# Why is the AB → BA sliding barrier one ninth of the AA–AB energy difference?

**Question.** I am modelling a rhombohedral-stacked $\mathrm{WS_2}$ bilayer as a ferroelectric memory cell. A bit is written by sliding one layer over the other, from AB to BA stacking. I keep only the lowest harmonic of the stacking energy, and the barrier comes out as one ninth of the energy difference between AA and AB. Where does the nine come from? Could a curved sliding path get around that barrier? And how large must a rigidly sliding patch be to hold its bit?

---

**Answer.** The nine is $3^2$. The energy above AB is proportional to the squared length of a sum of three unit phasors. That sum has length 3 at AA and length 1 at the saddle. A curved path cannot lower the barrier. The six problems below prove this and then size the patch.

**Conventions.** Both layers have the same triangular lattice, with

$$\mathbf a_1=a(1,0),\qquad \mathbf a_2=a\left(\tfrac12,\tfrac{\sqrt3}{2}\right).$$

In each layer the metal sits at $0$ and the chalcogen pair at $(\mathbf a_1+\mathbf a_2)/3$, in projection. The layers are parallel, meaning that neither is rotated against the other. They are rigid, and their spacing is fixed. The vector $\mathbf r$ is the shift of the upper layer relative to the lower one, and $E(\mathbf r)$ is the stacking energy per unit cell of the bilayer in zero electric field.

- AA: $\mathbf r=0$, equal atoms above each other.
- AB: $\mathbf r=(\mathbf a_1+\mathbf a_2)/3$, upper metal above lower chalcogen.
- BA: $\mathbf r=-(\mathbf a_1+\mathbf a_2)/3$, or equivalently $2(\mathbf a_1+\mathbf a_2)/3$.
- SP: $\mathbf r=(\mathbf a_1+\mathbf a_2)/2$, halfway between AB and this second BA position.

The shortest reciprocal vectors are $\pm\mathbf G_1,\pm\mathbf G_2,\pm\mathbf G_3$, with $\mathbf G_i\cdot\mathbf a_j=2\pi\delta_{ij}$ for $i,j=1,2$ and $\mathbf G_3=-\mathbf G_1-\mathbf G_2$. I write $\theta_j=\mathbf G_j\cdot\mathbf r$, so that $\theta_1+\theta_2+\theta_3=0$.

## Problem 1: How many constants are left?

Keep the constant term and the shortest reciprocal vectors in $E(\mathbf r)$. Assume threefold symmetry about AA, equal energies for AB and BA, and $E_{AA}>E_{AB}$. Find the form of $E$.

**Solution.** Since $E$ is real, the Fourier coefficients at $\mathbf G$ and $-\mathbf G$ are complex conjugates. A rotation by $2\pi/3$ permutes $\mathbf G_1,\mathbf G_2,\mathbf G_3$, so these three share one coefficient $v e^{i\varphi}$ with $v\ge0$. Hence

$$E=\bar E+2v\sum_{j=1}^{3}\cos(\theta_j+\varphi).$$

At AB every $\theta_j$ equals $2\pi/3$ up to a multiple of $2\pi$. At BA every $\theta_j$ equals $-2\pi/3$ in the same sense. Therefore

$$E_{AB}-E_{BA}=6v\left[\cos\left(\varphi+\tfrac{2\pi}{3}\right)-\cos\left(\varphi-\tfrac{2\pi}{3}\right)\right]=-6\sqrt3\,v\sin\varphi .$$

The condition $E_{AA}>E_{AB}$ rules out $v=0$, so the degeneracy requires $\varphi=0$ or $\varphi=\pi$. These give $E_{AA}-E_{AB}=9v$ and $-9v$ respectively. The premise selects $\varphi=0$:

$$E=\bar E+2v(\cos\theta_1+\cos\theta_2+\cos\theta_3),\qquad v>0.$$

The degeneracy itself follows if each layer is its own mirror image in its metal plane, which I take as a premise for the $\mathrm{WS_2}$ model. Reflecting the bilayer in its midplane then exchanges two identical layers and turns $\mathbf r$ into $-\mathbf r$, so $E(\mathbf r)=E(-\mathbf r)$. The same reflection reverses the out-of-plane polarisation. AB and BA therefore have equal energy and opposite polarisation, which makes them the two states of the bit.

## Problem 2: Where does the nine come from?

Show that the energy above AB is a perfect square, and evaluate it at AA and SP.

**Solution.** Define the phasor sum

$$F=1+e^{i\theta_1}+e^{-i\theta_2}.$$

Multiplying it by its complex conjugate gives three squares and three cross terms:

$$|F|^2=3+2\left[\cos\theta_1+\cos\theta_2+\cos(\theta_1+\theta_2)\right].$$

Because $\cos(\theta_1+\theta_2)=\cos\theta_3$, the bracket is the sum in Problem 1. At AB that sum is $-3/2$, so $E_{AB}=\bar E-3v$. Subtraction gives

$$\boxed{E(\mathbf r)-E_{AB}=v\,|F(\mathbf r)|^2}$$

Now insert the stackings:

| Stacking | $(\theta_1,\theta_2)$ | $F$ | $E-E_{AB}$ |
|---|---|---|---|
| AA | $(0,0)$ | $3$ | $9v$ |
| AB | $(2\pi/3,\,2\pi/3)$ | $0$ | $0$ |
| BA | $(4\pi/3,\,4\pi/3)$ | $0$ | $0$ |
| SP | $(\pi,\pi)$ | $-1$ | $v$ |

Three unit phasors cancel if and only if they are $120^\circ$ apart. That happens at AB and BA and at their lattice translates, so these are the global minima. The sum cannot be longer than 3, so AA is a global maximum.

The point SP lies at height $v$, one ninth of the height of AA. It remains to show that this height is the barrier.

## Problem 3: Can a curved path do better?

Find the smallest possible value of the highest energy met on a continuous path from AB to BA.

**Solution.** First factor the energy. Let $C=\cos\frac{\theta_1+\theta_2}{2}$. Then

$$\cos\theta_1+\cos\theta_2=2C\cos\tfrac{\theta_1-\theta_2}{2},\qquad \cos\theta_3=2C^2-1.$$

Adding these and using $\cos\frac{\theta_1-\theta_2}{2}+C=2\cos\frac{\theta_1}{2}\cos\frac{\theta_2}{2}$ yields

$$|F|^2=1+8\cos\tfrac{\theta_1}{2}\cos\tfrac{\theta_2}{2}\cos\tfrac{\theta_3}{2}.$$

So $|F|^2=1$ wherever some $\theta_j$ is an odd multiple of $\pi$. These conditions describe three families of straight lines in the plane of shifts.

Three of the lines enclose AB in the triangle

$$\theta_1<\pi,\qquad \theta_2<\pi,\qquad \theta_1+\theta_2>\pi .$$

Its corners are $(\pi,\pi)$, $(\pi,0)$ and $(0,\pi)$. AB is inside, and every BA position is outside. A continuous path from AB to BA must therefore cross the triangle's boundary, where the energy is $E_{AB}+v$. **No path has a maximum below $E_{AB}+v$.**

Next, exhibit a path that attains this bound. On the straight line $\mathbf r=s(\mathbf a_1+\mathbf a_2)$ both $\theta_1$ and $\theta_2$ equal $2\pi s$, so that

$$E(s)-E_{AB}=v\,(1+2\cos2\pi s)^2 .$$

AB is at $s=1/3$ and BA at $s=2/3$. Between them $\cos2\pi s$ falls from $-1/2$ to $-1$ and returns. The bracket thus runs from $0$ to $-1$ and back to $0$, and the highest energy is $E_{AB}+v$, at $s=1/2$. This is SP.

Between the two zeros at AB and BA the energy rises only to a low hump at SP, whereas it climbs nine times as high at AA, at both ends of the line. The curve shows $(E-E_{AB})/v$ along $\mathbf r=s(\mathbf a_1+\mathbf a_2)$ for the lowest harmonic alone, and the horizontal line marks the height of SP.

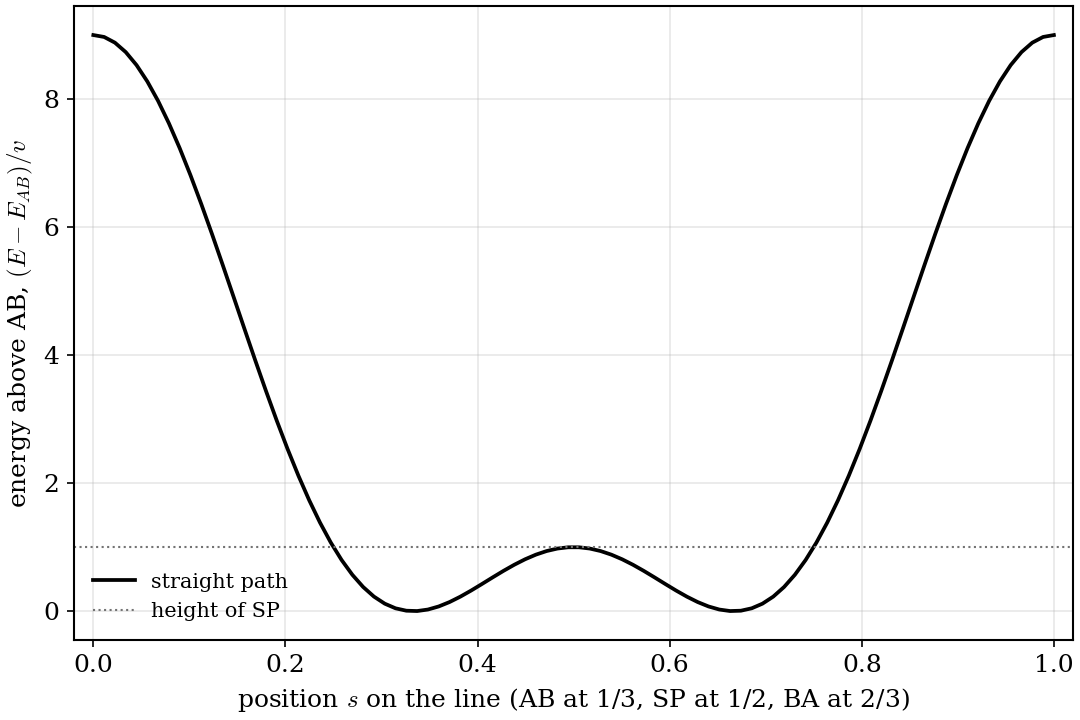

The barrier $B$ is therefore $v$, while $D=E_{AA}-E_{AB}$ is $9v$:

$$\boxed{B=\frac{E_{AA}-E_{AB}}{9}}$$

The premises used are rigid parallel layers, threefold symmetry, degenerate AB and BA, AA above AB, and the lowest harmonic alone.

## Problem 4: What does the next harmonic change?

Keep the mirror symmetry $E(\mathbf r)=E(-\mathbf r)$ and add the next set of reciprocal vectors with amplitude $w$:

$$\Delta E=2w\left[\cos(\theta_1-\theta_2)+\cos(\theta_2-\theta_3)+\cos(\theta_3-\theta_1)\right].$$

Find the new height of SP relative to AB.

**Solution.** At AA and at AB, all three phase differences are multiples of $2\pi$. The bracket is 3 at both, so $D=9v$ is unchanged.

At SP the phases are $(\pi,\pi,-2\pi)$ and their differences are $0,\,3\pi,\,-3\pi$. The bracket is $1-1-1=-1$. Relative to AB, the added term contributes $2w(-1-3)=-8w$, and so

$$\frac{E_{SP}-E_{AB}}{E_{AA}-E_{AB}}=\frac19-\frac{8w}{9v}.$$

SP remains a stationary point. Mirror symmetry and lattice periodicity together give $E(\mathbf r_{SP}+\mathbf u)=E(\mathbf r_{SP}-\mathbf u)$, and this makes the gradient vanish there.

The ratio is thus a test for the second harmonic. If $E_{AA}$, $E_{AB}$ and $E_{SP}$ have been calculated, then

$$v=\frac{E_{AA}-E_{AB}}{9},\qquad w=\frac{v-(E_{SP}-E_{AB})}{8}.$$

This extraction assumes that no further harmonics are present. From here on, $w=0$.

## Problem 5: How fast does a rigid patch lose its bit?

A patch has $N$ unit cells, and each layer has mass $m$ per cell. Its layers slide rigidly at fixed orientation and spacing, and its edges contribute no energy. Find the escape rate from AB at temperature $T$ from classical harmonic transition-state theory. This theory assumes thermal equilibrium in the AB well and no recrossing at the saddle.

**Solution.** *Curvatures.* Differentiating the energy of Problem 1 twice gives the matrix

$$H=-2v\sum_j\cos\theta_j\,\mathbf G_j\mathbf G_j^{T}.$$

The three vectors satisfy $\sum_j\mathbf G_j\mathbf G_j^{T}=\frac32G^2\,\mathbb 1$ with $G^2=16\pi^2/(3a^2)$.

At AB every cosine is $-1/2$. The well is isotropic, with curvature

$$\kappa=\tfrac32vG^2=\frac{8\pi^2v}{a^2}.$$

At SP the cosines are $-1,-1,1$, so

$$H=2v\left(\tfrac32G^2\,\mathbb 1-2\,\mathbf G_3\mathbf G_3^{T}\right).$$

Along $\mathbf G_3$, which is parallel to the straight path, the curvature is $-vG^2=-16\pi^2v/(3a^2)$. Perpendicular to it the curvature is $3vG^2=16\pi^2v/a^2=2\kappa$. One negative and one positive value confirm that SP is a first-order saddle.

*Frequency in the well.* The relative motion of two layers of mass $Nm$ has reduced mass $Nm/2$, and the potential energy is $NE$. The factor $N$ cancels:

$$f=\frac1{2\pi}\sqrt{\frac{\kappa}{m/2}}=\frac2a\sqrt{\frac vm}.$$

*Flux through one saddle.* Let $\mu=m/2$. The one-way thermal flux divided by the population of the well is

$$\Gamma_1=\sqrt{\frac{k_BT}{2\pi N\mu}}\;\frac{\int e^{-N(2\kappa)y^2/2k_BT}\,dy}{\iint e^{-N\kappa(x^2+y^2)/2k_BT}\,dx\,dy}\;e^{-Nv/k_BT}.$$

The upper integral equals $\sqrt{\pi k_BT/(N\kappa)}$ and the lower one $2\pi k_BT/(N\kappa)$. Hence

$$\Gamma_1=\frac{1}{2\pi}\sqrt{\frac{\kappa}{2\mu}}\;e^{-Nv/k_BT}=\frac{f}{\sqrt2}\,e^{-Nv/k_BT}.$$

*All exits.* The triangle around AB has three corners. Each is a saddle equivalent to SP by threefold rotation about AB, and each leads to a BA position. The total rate is

$$\Gamma=\frac{3f}{\sqrt2}\,e^{-Nv/k_BT}.$$

Setting the mean residence time $1/\Gamma$ equal to $t$ and inserting $v=D/9$ gives the required patch size:

$$\boxed{N=\frac{9k_BT}{D}\,\ln\frac{3ft}{\sqrt2}}$$

The nine of the barrier law reappears as a factor in the size of the memory cell.

## Problem 6: The rhombohedral-stacked $\mathrm{WS_2}$ bilayer

Apply the results to a model bilayer at 300 K that has to keep its bit for a mean time of 3 × 10⁸ s. Its AA–AB energy difference is an assumed $D=$ 90 meV per unit cell. The model bilayer is assigned the in-plane lattice constant of 2H $\mathrm{WS_2}$, $a=$ 3.153 Å (compiled value, arXiv:1605.07067). The atomic masses are 183.84 amu for W and 32.06 amu for S.

**Solution.** *Step 1: the barrier.* The one-ninth law gives

$B=D/9=$ 10 meV per unit cell.

The cell area is $\frac{\sqrt3}{2}a^2=$ 8.61 Å², so the barrier per area is 0.0186 J/m².

*Step 2: the sliding path.* The vector $\mathbf a_1+\mathbf a_2$ has length $\sqrt3\,a$. Continuing the straight line beyond BA leads to the next AA position, at $s=1$:

| Stacking on the line | Distance from AB | Distance (Å) | Energy above AB (meV per cell) |
|---|---|---|---|
| AB | $0$ | 0 | 0 |
| SP | $a/(2\sqrt3)$ | 0.910 | 10 |
| BA | $a/\sqrt3$ | 1.82 | 0 |
| AA | $2a/\sqrt3$ | 3.64 | 90 |

Switching the bit ends at BA, so the layer does not pass over AA.

*Step 3: the frequency.* One layer has the mass of one W and two S atoms per cell, $m=$ 248 amu. With $v=B$,

$f=\dfrac2a\sqrt{\dfrac vm}=$ 0.396 THz.

*Step 4: the patch size.* The thermal energy is $k_BT=$ 25.9 meV. This exceeds the barrier of a single cell, so the bit is held by many cells sliding together. The formula of Problem 5 gives

$N=$ 121.4,

and the smallest sufficient whole number is 122 cells. The value of $N$ corresponds to an area of 10.5 nm², or a circular patch 3.65 nm across.

*Step 5: sensitivity to size.* The residence time is proportional to $e^{Nv/k_BT}$. Each additional cell multiplies it by $e^{v/k_BT}=$ 1.47.

These energies, times and sizes belong to the model, because they rest on the assumed $D$. The ratio $B/D=1/9$ does not depend on that value. It follows from three phasors that add up to length 3 at AA and length 1 at the saddle.